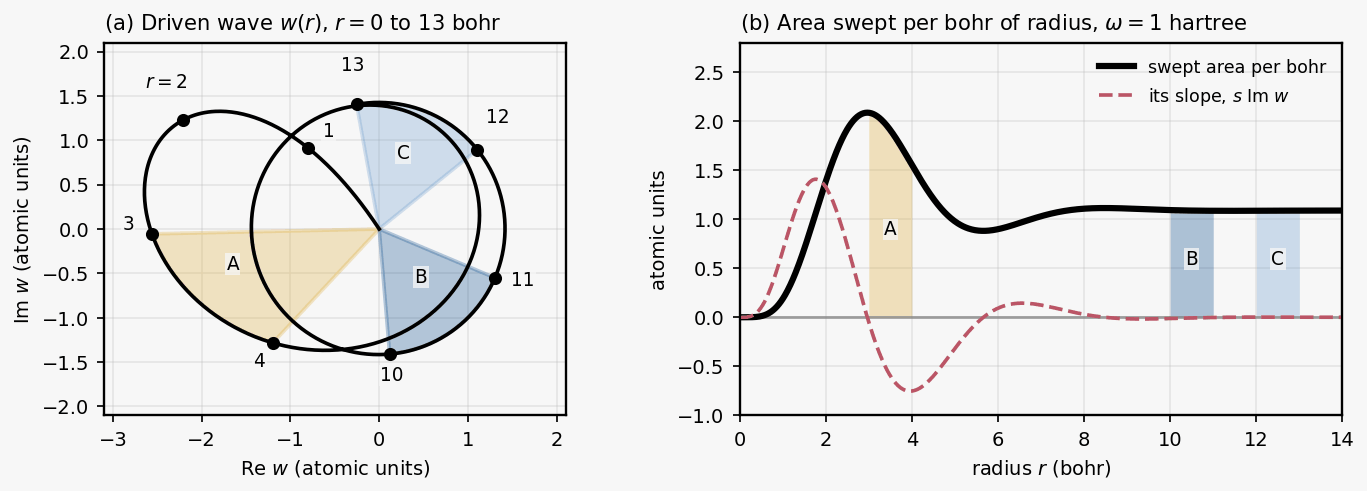

Follow an electron out of a hydrogen atom. A weak field of frequency $\omega = 1$ hartree lifts it from the 1s state, bound by half a hartree, into a p wave with half a hartree to spare. With the nucleus fixed and the field treated to first order, the excited electron is described by one complex radial function $w(r)$. In atomic units it obeys

$$w'' = \left(\frac{2}{r^2}-\frac{2}{r}-1\right)w - 2s,\qquad s = 2r^2e^{-r}.$$

The source $s$ is the 1s radial function multiplied by $r$, the mark of the dipole coupling.

**A particle in a plane.** Read this as Newton's law, with $w$ as a position in the plane of panel (a) and $r$ as the time. The first term is a central force, because its coefficient is real. It pushes away from the origin while the centrifugal term dominates, up to $r=\sqrt3-1\approx0.7$ bohr, and pulls inward afterwards, so the path curls round. The second term is a push that always points left, along the negative real axis, and fades as the 1s cloud thins out.

**What the push does.** A central force cannot change the rate at which the line from the origin sweeps out area. That rate is $S=\tfrac12\,\mathrm{Im}(w^*w')$, the black curve in (b). Only the push exerts a torque, and differentiating gives

$$S' = s\,\mathrm{Im}\,w .$$

A leftward push speeds up the anticlockwise motion while the path is above the real axis and slows it while the path is below. Find the dot in (a) that lies almost on the negative real axis, then go to its radius in (b): the dashed curve changes sign there and the black one turns over. Each later crossing of the real axis marks another turn of the black curve, but $s$ is shrinking, so the swings die away.

**What the area means.** $S$ is proportional to the outward current of the excited p wave through a sphere of radius $r$. Where the dashed curve is positive, the field lifts probability from the 1s state into this wave. In the shell of the deep negative lobe, the wave has turned far enough in phase for the same field to drive probability back down. The hump in (b) is therefore excited flow passing from the shells that feed it to the shells where part of it returns to 1s. The spherical part of the wavefunction carries that part back inward, so the electron's total current has no such hump. Compare the hump with the level part of the curve: about half of the excited flow is returned. Ionisation is what remains.

**Free of the source.** By 10 bohr, $s$ has fallen to about 0.009 and the force is practically central. Sectors B and C point in different directions, yet their areas match, as do their strips in (b). This is Kepler's second law, here expressing conservation of current. Sector A, swept while the push was still strong, obeys no such rule.

**Why the path ends nearly as a circle.** Equal areas alone would also allow an ellipse, which is what a mixture of outgoing and incoming waves would trace. The round shape comes from a condition at large distance: the electron only leaves. A purely outgoing wave turns in phase at almost constant modulus. This condition also fixes how the path must start at the origin, since a different launch would add a standing wave and spoil the final circle. If a reflecting wall replaced the open exit, $w$ could be chosen real. The path would collapse onto the real axis, sweep no area, and carry no current.

**From area to cross section.** The imaginary part of the polarisability, which measures absorption, is

$$\mathrm{Im}\,\alpha=\frac13\int_0^\infty s\,\mathrm{Im}\,w\,dr=\frac{S(\infty)}{3},$$

where the factor $1/3$ comes from the angular part of the dipole coupling. The level part of the black curve lies near 1.1, so $\mathrm{Im}\,\alpha\approx0.37$ bohr³. With $c\approx137$,

$$\sigma=\frac{4\pi\omega}{c}\,\mathrm{Im}\,\alpha\approx\frac{4\pi\times0.37}{137}\approx0.034\ \text{bohr}^2,$$

a little under 1 Mb. The area swept in one bohr of radius, far outside the atom, thus fixes the target area that the atom presents to ionising photons.